\section*{Position-dependent friction in the Kramers rate}

\subsection*{Model and conventions}

An H atom of mass $m$ moves classically along a line of equivalent sites on a model Pd(100) surface. Coordinate: $x$. Spacing: $a$. Potential, with its zero at the sites:
\begin{equation}
V(x)=E_b\sin^2\frac{\pi x}{a}=\frac{E_b}{2}\left(1-\cos\frac{2\pi x}{a}\right).
\end{equation}
Wells lie at $x=0,\pm a,\dots$ and barrier tops halfway between them. The friction force is $-m\gamma(x)\dot x$. Take $\gamma$ proportional to the local electron density, and let the density vary so that
\begin{equation}
\gamma(x)=\gamma_w\left[1+(r-1)\sin^2\frac{\pi x}{a}\right],\qquad r=\frac{\gamma_b}{\gamma_w}.
\end{equation}
Here $\gamma_w$ is the friction at the well bottom and $\gamma_b$ that at the barrier top.

Notation: $\beta=1/kT$, $D(x)=kT/[m\gamma(x)]$, $z=\beta E_b/2$. $I_0$ and $I_1$ are modified Bessel functions. The rate $k$ counts hops from one well to its right-hand neighbour; the hops to the left have the same rate.

Given: $T=$ 600 K, $m=$ 1.008 amu. Assumed: $a=$ 2.8 \AA, $E_b=$ 0.3 eV, $\gamma_w=$ 1000 ps$^{-1}$, $r=$ 4. The large $\gamma_w$ is chosen to place the model in the overdamped regime. All rates below belong to this model, not to palladium.

Both stationary points of $V$ have the same frequency magnitude,
\begin{equation}
\Omega=\frac{\pi}{a}\sqrt{\frac{2E_b}{m}} .
\end{equation}
The model has $\gamma_w/\Omega=$ 11.8. The thermal velocity times the relaxation time, $\sqrt{kT/m}/\gamma_w$, is 0.0222 \AA, less than a hundredth of $a$.

\subsection*{Wrong attempt}

\textbf{This attempt is wrong. Its result must not be used.}

\begin{enumerate}
\item The overdamped rate is one over a product of two integrals:
\begin{equation}
\frac1k=\int_{-a/2}^{a/2}e^{-\beta V}dx\int_0^a\frac{e^{\beta V}}{D(x)}\,dx .
\end{equation}
\item The atom spends most of its time near the well bottom. So the friction it feels is $\gamma_w$, and $D(x)$ may be replaced by $D(0)=kT/(m\gamma_w)$.
\item The remaining integrals are
\begin{equation}
\int_{-a/2}^{a/2}e^{-\beta V}dx=a\,e^{-z}I_0(z),\qquad
\int_0^a e^{\beta V}dx=a\,e^{z}I_0(z).
\end{equation}
\item Hence
\begin{equation}
k_{\rm wrong}=\frac{kT}{m a^2\gamma_w I_0(z)^2}.
\end{equation}
\end{enumerate}

For the model this gives 3.11 ns$^{-1}$. \textbf{Wrong answer.}

\subsection*{Symptom: equilibrium is violated}

Take two neighbouring sites, A at $x=0$ and B at $x=a$, with the potential unchanged and reflecting walls at the outer barrier tops. Let the electron density differ between the sites, so that $\gamma(0)=\gamma_A$ and $\gamma(a)=\gamma_B$.

The Boltzmann density $e^{-\beta V}$ does not contain the friction. The two wells have equal configuration integrals, so their equilibrium populations are equal. Detailed balance, $N_Ak_{AB}=N_Bk_{BA}$, then requires
\begin{equation}
\frac{k_{AB}}{k_{BA}}=1 .
\end{equation}
The wrong attempt uses the friction of the starting well in each direction:
\begin{equation}
\left(\frac{k_{AB}}{k_{BA}}\right)_{\rm wrong}=\frac{\gamma_B}{\gamma_A}.
\end{equation}
With an assumed ratio $\gamma_B/\gamma_A=$ 2, it predicts a stationary population ratio $N_B/N_A=$ 2 between wells of equal potential. Friction would then shift an equilibrium, which contradicts the Boltzmann distribution.

A second test uses the original line of sites. Hold $\gamma_w$ fixed and let $\gamma_b\to\infty$. Each hop crosses the barrier region, where $D$ tends to zero, so the rate must vanish. The wrong rate does not change.

\subsection*{Faulty line}

The fault is step 2. Step 1 is correct, and so are the integrals of step 3.

Residence time carries the weight $e^{-\beta V}$. That weight belongs to the first integral, which contains no friction. The friction stands in the second integral, under the weight $e^{\beta V}$, which is largest at the barrier top. The argument in step 2 therefore uses the weight of one integral to simplify the other.

Averaging the friction over the residence time does not mend the step. That average is
\begin{equation}
\frac{\langle\gamma\rangle_{\rm res}}{\gamma_w}
=1+\frac{r-1}{2}\left[1-\frac{I_1(z)}{I_0(z)}\right],
\end{equation}
or 1.30 in the model. The average that enters the rate is derived next and equals 3.70.

\subsection*{Mended derivation}

\textbf{1. From phase space to position.} The phase-space density $f(x,p,t)$ obeys the Klein--Kramers equation
\begin{equation}
\partial_t f+\frac pm\,\partial_x f-V'\partial_p f
=\gamma(x)\,\partial_p\left(pf+m kT\,\partial_p f\right).
\end{equation}
Define $P=\int f\,dp$ and $J=\int(p/m)f\,dp$. Integration over $p$ gives $\partial_tP=-\partial_xJ$. Multiplication by $p$ and integration gives
\begin{equation}
m\,\partial_tJ=-\partial_x\int\frac{p^2}{m}f\,dp-V'P-m\gamma(x)J .
\end{equation}

Premises of the overdamped limit:
\begin{itemize}
\item $J$ changes slowly on the time scale $1/\gamma(x)$, so $m\,\partial_tJ$ is dropped against $m\gamma J$.
\item The momenta are Maxwellian to leading order, so the integral of $p^2f/m$ is $kT\,P$.
\end{itemize}
Then
\begin{equation}
J=-\frac{kT\,\partial_xP+V'P}{m\gamma(x)}
=-D(x)\,e^{-\beta V}\partial_x\left(e^{\beta V}P\right),
\end{equation}
and the equation of motion for $P$ is
\begin{equation}
\partial_tP=\partial_x\left[D(x)\,e^{-\beta V}\partial_x\left(e^{\beta V}P\right)\right].
\end{equation}
$D(x)$ stands between the two derivatives. With this order, $P\propto e^{-\beta V}$ gives $J=0$ for any profile $\gamma(x)$.

\textbf{2. Steady flux.} Let $\beta E_b\gg1$. Well A then stays in internal equilibrium while atoms leak out:
\begin{equation}
P(x)=\frac{N_A}{Z_{\rm well}}\,e^{-\beta V(x)}\ \hbox{near }x=0,\qquad
Z_{\rm well}=\int_{-a/2}^{a/2}e^{-\beta V}dx .
\end{equation}
Remove atoms at $x=a$, so $P(a)=0$. In the steady state $J$ is constant between the wells. Divide the flux equation by $D\,e^{-\beta V}$ and integrate from $0$ to $a$:
\begin{equation}
J\int_0^a\frac{e^{\beta V}}{D(x)}\,dx
=\left[e^{\beta V}P\right]_{x=0}-\left[e^{\beta V}P\right]_{x=a}
=\frac{N_A}{Z_{\rm well}} .
\end{equation}
With $k=J/N_A$,
\begin{equation}
\frac1k=Z_{\rm well}\int_0^a\frac{e^{\beta V(x)}}{D(x)}\,dx .
\end{equation}
The second factor is a resistance. Each slice $dx$ adds $e^{\beta V}dx/D$ in series.

\textbf{3. Friction kept inside.} Put $\theta=2\pi x/a$. The resistance integral needs two averages over a period:
\begin{equation}
\left\langle e^{-z\cos\theta}\right\rangle=I_0(z),\qquad
\left\langle-\cos\theta\,e^{-z\cos\theta}\right\rangle=I_1(z).
\end{equation}
Since $\sin^2(\pi x/a)=(1-\cos\theta)/2$,
\begin{equation}
\int_0^a e^{\beta V}\gamma\,dx=a\,e^{z}I_0(z)\,\gamma_{\rm eff},
\end{equation}
\begin{equation}
\gamma_{\rm eff}=\gamma_w\left\{1+\frac{r-1}{2}\left[1+\frac{I_1(z)}{I_0(z)}\right]\right\}.
\end{equation}
The mended rate is
\begin{equation}
k=\frac{kT}{m a^2\gamma_{\rm eff}I_0(z)^2}.
\end{equation}
For the model, $k=$ 0.839 ns$^{-1}$.

\textbf{4. High-barrier form.} For $z\to\infty$, $I_1/I_0\to1$ and $I_0(z)^2\to e^{2z}/(2\pi z)$. Hence $\gamma_{\rm eff}\to\gamma_b$. With $\Omega^2=4\pi^2z\,kT/(ma^2)$,
\begin{equation}
k\to\frac{\Omega^2}{2\pi\gamma_b}\,e^{-\beta E_b}.
\end{equation}
This is the Kramers strong-friction rate with the friction of the barrier top. It gives 0.869 ns$^{-1}$ for the model.

\textbf{5. The symptom is gone.} For the pair A, B take
\begin{equation}
\gamma(x)=\gamma_A+(\gamma_B-\gamma_A)\sin^2\frac{\pi x}{2a}.
\end{equation}
The weight $e^{\beta V}$ is even about $x=a/2$. The varying part of $\gamma$ is $-\frac12(\gamma_B-\gamma_A)\cos(\pi x/a)$, which is odd about that point. The effective friction is therefore $(\gamma_A+\gamma_B)/2$ in both directions, and $k_{AB}/k_{BA}=1$.

\subsection*{Where the bottleneck lies}

Choose a constant reference $D_0$ and write the resistance per length as
\begin{equation}
\frac{e^{\beta V}}{D}=\frac{e^{\beta U}}{D_0},\qquad
U(x)=V(x)-kT\ln\frac{D(x)}{D_0}.
\end{equation}
The largest resistance per length lies at the maximum of $U$. The choice of $D_0$ shifts $U$ by a constant and leaves the position unchanged.

In the line of equivalent sites with $r>1$, $V$ and $\gamma$ peak together, so $U$ peaks at the barrier top. A density gradient across the barrier moves the peak. Let $y$ be the distance from the top, and take
\begin{equation}
V=E_b-\tfrac12m\Omega^2y^2,\qquad \gamma=\gamma_b\,e^{y/\ell}.
\end{equation}
Setting $U'=0$ gives
\begin{equation}
y^*=\frac{kT}{m\Omega^2\ell}.
\end{equation}
The bottleneck moves towards higher friction. The Gaussian integral over $y$ gives
\begin{equation}
\int_{-\infty}^{\infty}\gamma\,e^{\beta V}dy
=\gamma_b\,e^{\beta E_b}\sqrt{\frac{2\pi kT}{m\Omega^2}}\,
\exp\left(\frac{kT}{2m\Omega^2\ell^2}\right).
\end{equation}
For an assumed $\ell=$ 0.5 \AA, the shift is 0.137 \AA{} and the last factor is 1.15. The resistance exceeds the value for uniform friction $\gamma_b$ by that factor.

\subsection*{Size of the error}

The two rates share every factor except the friction:
\begin{equation}
\frac{k_{\rm wrong}}{k}=\frac{\gamma_{\rm eff}}{\gamma_w}
=1+\frac{r-1}{2}\left[1+\frac{I_1(z)}{I_0(z)}\right].
\end{equation}
In the model the wrong rate is too large by a factor of 3.70. The factor contains $r$ and $z$ but not $\gamma_w$, so the assumed friction scale drops out within the overdamped regime.

Repeat the evaluation at a second given temperature, with all else unchanged:

\begin{center}
\begin{tabular}{ccc}
$T$ / K & $I_1/I_0$ & $k_{\rm wrong}/k$ \\
\hline
600 & 0.802 & 3.70 \\
450 & 0.858 & 3.79
\end{tabular}
\end{center}

Cooling concentrates the weight $e^{\beta V}$ at the barrier top. The error grows towards its high-barrier limit $r$.

The sign of the error follows the sign of $r-1$. For $r=1/2$ at 600 K, the ratio $k_{\rm wrong}/k$ is 0.549: the wrong rate is then too small.

The mended rate crosses the wrong one at $r=1$ and keeps falling as $r$ grows, while the wrong rate stays constant. Both are plotted against $r$ together with the high-barrier form, at fixed $T=$ 600 K, $E_b=$ 0.3 eV, $a=$ 2.8 \AA{} and $\gamma_w=$ 1000 ps$^{-1}$. The high-barrier form lies visibly above the mended rate at small $r$ and close to it at large $r$.

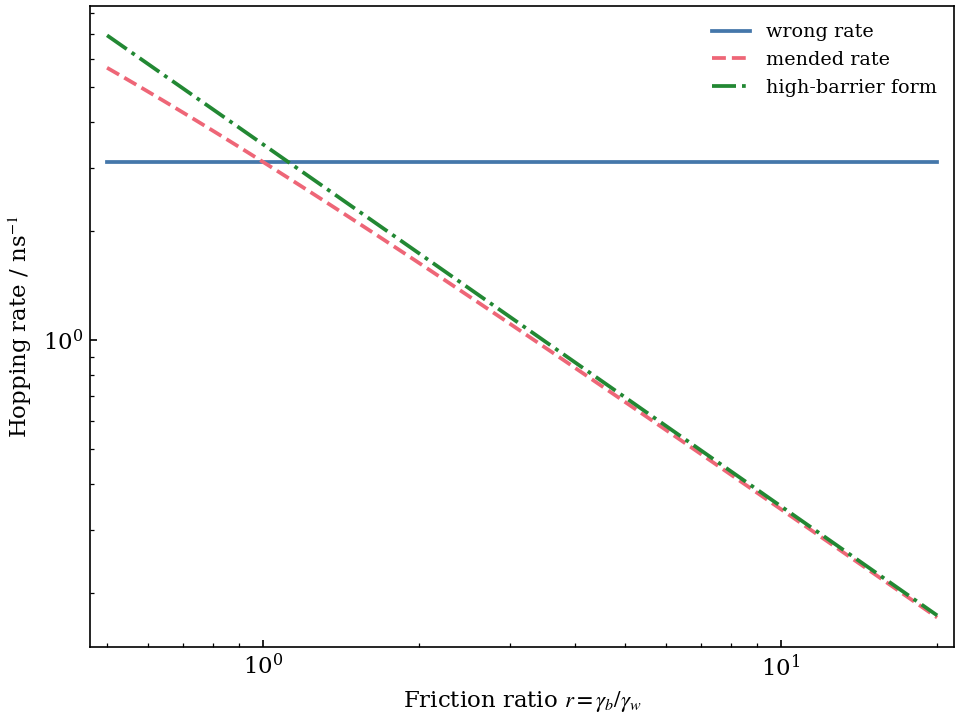

\subsection*{Weak friction: an orbit integral}

At weak friction the slow variable is the energy $E$. The well friction is again the wrong input, for a different reason.

\textbf{Loss per orbit.} Friction removes energy at the rate $m\gamma(x)\dot x^2$. Over one closed orbit, with $p=m\dot x$,
\begin{equation}
\Delta(E)=\oint m\gamma\dot x^2\,dt=\oint\gamma(x)\,p\,dx .
\end{equation}
For uniform friction this is $\gamma I(E)$, with the action $I(E)=\oint p\,dx$.

\textbf{Energy diffusion.} Let $\rho(E)$ be the density in energy and $\nu(E)$ the orbit frequency. The thermal noise gives an energy variance $2kT\Delta$ per orbit. The upward flux that vanishes in equilibrium is
\begin{equation}
J_E=-kT\,\Delta(E)\,e^{-\beta E}\,\partial_E\left(e^{\beta E}\nu\rho\right).
\end{equation}
Premises: $\Delta(E_b)\ll kT\ll E_b$, a harmonic well bottom, and removal of atoms at $E=E_b$. For one atom in the well, the equilibrium value of $e^{\beta E}\nu\rho$ at low energy is $\beta\Omega/(2\pi)$. Start at an energy $E_1$ of order $kT$ and integrate:
\begin{equation}
J_E\int_{E_1}^{E_b}\frac{e^{\beta E}}{kT\,\Delta(E)}\,dE=\frac{\beta\Omega}{2\pi}.
\end{equation}
The upper end dominates for $\beta E_b\gg1$, and the integral tends to $e^{\beta E_b}/\Delta(E_b)$. The total escape rate, both sides together, is
\begin{equation}
k_E=\frac{\beta\Omega}{2\pi}\,e^{-\beta E_b}\oint_{E_b}\gamma(x)\,p\,dx .
\end{equation}

\textbf{The model orbit.} At $E=E_b$, $|p|=\sqrt{2mE_b}\cos(\pi x/a)$ between the two barrier tops. Out and back,
\begin{equation}
\oint_{E_b}\gamma\,p\,dx=\gamma_w\,\frac{r+2}{3}\,I(E_b),\qquad
I(E_b)=\frac{4a}{\pi}\sqrt{2mE_b}.
\end{equation}
Now assume a weak well friction $\gamma_w=$ 0.1 ps$^{-1}$ and keep $r$, $E_b$, $a$ and $T$. The loss per orbit is 0.109 $kT$, and $k_E=$ 4.46 ns$^{-1}$.

With $\gamma_wI$ in place of the orbit integral, the rate would be too small by a factor of 2. With $\gamma_bI$ it would be too large by a factor of 2. The momentum weights the friction along the whole orbit and vanishes at the barrier tops.

\subsection*{Summary}

\begin{itemize}
\item Overdamped: average $\gamma$ with the weight $e^{\beta V}$. For a high smooth barrier this tends to $\gamma_b$.
\item Weak friction: average $\gamma$ with the weight $|p|$ along the orbit at $E_b$.
\item For $r>1$, inserting $\gamma_w$ makes the overdamped rate too large and the weak-friction rate too small.
\end{itemize}